Critical radius of insulation: a two-resistor model of a sheathed heater

A magnesia-insulated heater warms forced air on its way into a wafer-processing tool. Its hot metal core has radius r₁. Magnesia fills the space from r₁ out to radius r, where a thin sheath meets the air. More magnesia lengthens the conduction path, but it also enlarges the surface that gives heat to the air. Two resistors in series are enough to find which effect wins.

1. The model

The network has three temperatures: core T₁, outer surface Tₛ and air Tₐ. The premises are:
- The state is steady and heat flows radially; end losses of the cylinder are left out.
- The magnesia has a uniform conductivity k. The sheath and the contacts have no thermal resistance, and the sheath has no thickness.
- Heat leaves the surface by convection alone, with a coefficient h that depends on r but not on temperature.
- At the fixed air speed, h(r) = h₁ (r/r₁)^(−1/2), where h₁ = h(r₁).

The case r = r₁ means no magnesia. For a cylinder of length L, the resistance R is inversely proportional to L, so the product R′ = R·L does not depend on length:

R′ = ln(r/r₁)/(2πk) + 1/(2πr h(r)).

For a sphere,

R = (1/r₁ − 1/r)/(4πk) + 1/(4πr² h(r)).

The first term joins T₁ to Tₛ and the second joins Tₛ to Tₐ. The same heat crosses both, so the loss is (T₁ − Tₐ)/R for the sphere and (T₁ − Tₐ)/R′ per unit length for the cylinder. At fixed temperatures, the greatest loss occurs at the smallest resistance.

One variable and one parameter now suffice:

u = √(r₁/r), B = h₁r₁/k.

Bare core means u = 1, and infinitely thick magnesia means u → 0. The scaled resistances are

cylinder: ρ = 2πk R′ = −2 ln u + u/B
sphere: σ = 4πk r₁ R = 1 − u² + u³/B.

In both cases the bare value is 1/B.

2. The cylinder in closed form

The derivative dρ/du = −2/u + 1/B vanishes at u = 2B. The second derivative, 2/u², is positive, so this is a minimum of resistance. It lies outside the core if B < 1/2, and then

r_c = r₁/(4B²), ρ_c = 2 − 2 ln(2B).

Past r_c the resistance rises again. It regains its bare value at the break-even radius r_b, where

−2 ln u + u/B = 1/B, or u e^(−u/(2B)) = e^(−1/(2B)).

One solution is the bare core, u = 1. The other follows from the Lambert function W₀, the inverse of y eʸ for y ≥ −1:

u_b = −2B W₀(−e^(−1/(2B))/(2B)), r_b = r₁/u_b².

For every B between 0 and 1/2 this u_b is positive, so r_b is finite.

Now the numbers. Take an assumed core radius of 1 mm, an assumed magnesia conductivity of 1 W/(m K) and an assumed h₁ of 300 W/(m² K). The core is held 100 K above the air. Then B = 0.300, and the model gives:
- Bare core: a loss of 188 W/m.
- Critical radius: r_c = 2.78 mm, with a loss of 208 W/m.
- Break-even radius: r_b = 9.51 mm, where the loss is again that of the bare core.

Between r₁ and r_b the magnesia increases the loss. Beyond r_b it reduces it.

If the heater runs at fixed power instead, the core's temperature rise is proportional to R′. At r_c that rise is 0.906 times the rise of the bare core at the same power.

3. The sphere in closed form

Let a spherical heater have the same r₁, k and assumed h(r). The derivative dσ/du = u(3u/B − 2) changes from negative to positive at u = 2B/3, so σ has its minimum there. For B < 3/2 this point lies outside the core:

r_c = 9r₁/(4B²), σ_c = 1 − 4B²/27.

The break-even question becomes a factorization:

σ − 1/B = (u − 1)[u² + (1 − B)(u + 1)]/B.

Under any finite thickness of magnesia, 0 < u < 1, so the first factor is negative. If B ≤ 1, the square bracket is positive. The resistance then stays below its bare value, and the sphere loses more heat than the bare core at every finite thickness.

If 1 < B < 3/2, the bracket has a root between 0 and 1:

u_b = [B − 1 + √((B − 1)(B + 3))]/2.

Such a sphere does have a finite break-even radius, r_b = r₁/u_b².

The sphere's heat loss, divided by that of its bare core, is plotted against r/r₁ at fixed core and air temperatures, with B held fixed along each curve at a value below, at or above 1. All three curves first rise, but only the one with B > 1 later falls below the bare-core line. The curve for B = 1 approaches that line from above, and the one for B < 1 levels off above it.

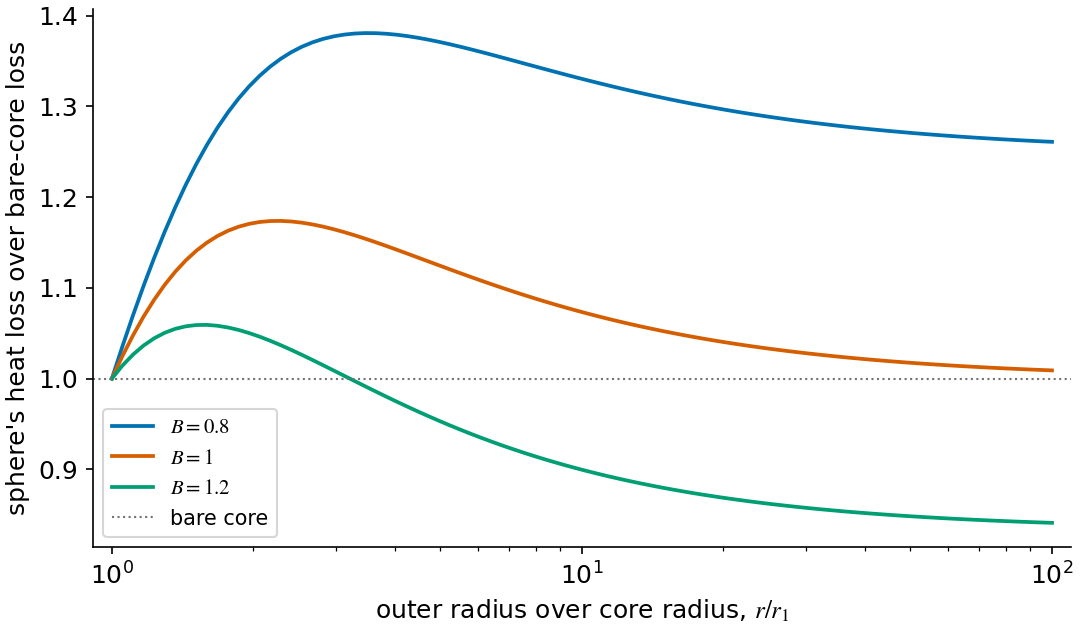

With the numbers above, B = 0.300 is below 1. The bare sphere loses 0.377 W. The loss peaks at 1.27 W at r_c = 25.0 mm, and tends to 1.26 W as the thickness grows without limit. That limit is still above the bare loss.

Next, enlarge the core to an assumed radius of 16 mm and keep the same function h(r). At the new core surface h is 75.0 W/(m² K), so B = 1.20. The critical radius is unchanged at 25.0 mm, but a break-even radius now exists at 51.3 mm. The change between the two kinds of behaviour comes at B = 1, which for this h(r) means a core radius of 11.1 mm.

4. Comparison with the general statement

Let h(r) = h₁ (r/r₁)^(−m) with 0 ≤ m < 1. Set n = 1 for the cylinder and n = 2 for the sphere. The surface area is C rⁿ, with C = 2πL or C = 4π. Differentiating the total resistance gives

dR/dr = [1/k − (n − m)/(r h(r))]/(C rⁿ).

The product r h(r) grows with r, so the bracket changes sign once, from negative to positive. The resistance therefore has a single minimum, at

cylinder: r_c = (1 − m)k/h(r_c)
sphere: r_c = (2 − m)k/h(r_c).

For constant h, m = 0 and these become k/h and 2k/h. The maximum of heat loss lies in the insulation if r₁ < r_c. If r₁ ≥ r_c, each added layer lowers the loss from the start.

The two-resistor model has m = 1/2. For its cylinder, h(r_c) = 180 W/(m² K), and k/(2h(r_c)) = 2.78 mm, in agreement with the closed form. For the first sphere, h(r_c) = 60.0 W/(m² K), and 3k/(2h(r_c)) = 25.0 mm, again in agreement.

The coefficient must be taken at r_c. Putting the bare-core value h₁ into the cylinder formula would give 1.67 mm, which is too small.

The break-even rule also holds for general m:
- Cylinder with r₁ < r_c: the logarithm grows without bound, so the resistance must return to its bare value at a finite radius.
- Sphere: as r → ∞ the resistance tends to 1/(4πk r₁), while the bare value is 1/(4πr₁²h₁). If r₁ ≤ k/h₁, the limit does not exceed the bare value. The resistance first falls and then rises towards this limit without reaching it, so no finite thickness breaks even.
- Sphere with k/h₁ < r₁ < (2 − m)k/h₁: the limit exceeds the bare value, and a finite break-even radius exists.

5. Using the result

First find r_c by solving r h(r) = (n − m)k, and compare it with r₁. To pass the most heat to the air at a fixed core temperature, place the sheath at r_c if r₁ < r_c. To reduce the loss below that of the bare core, go beyond r_b. For a sphere, check first that r₁ > k/h₁; otherwise no thickness of this insulation will do it.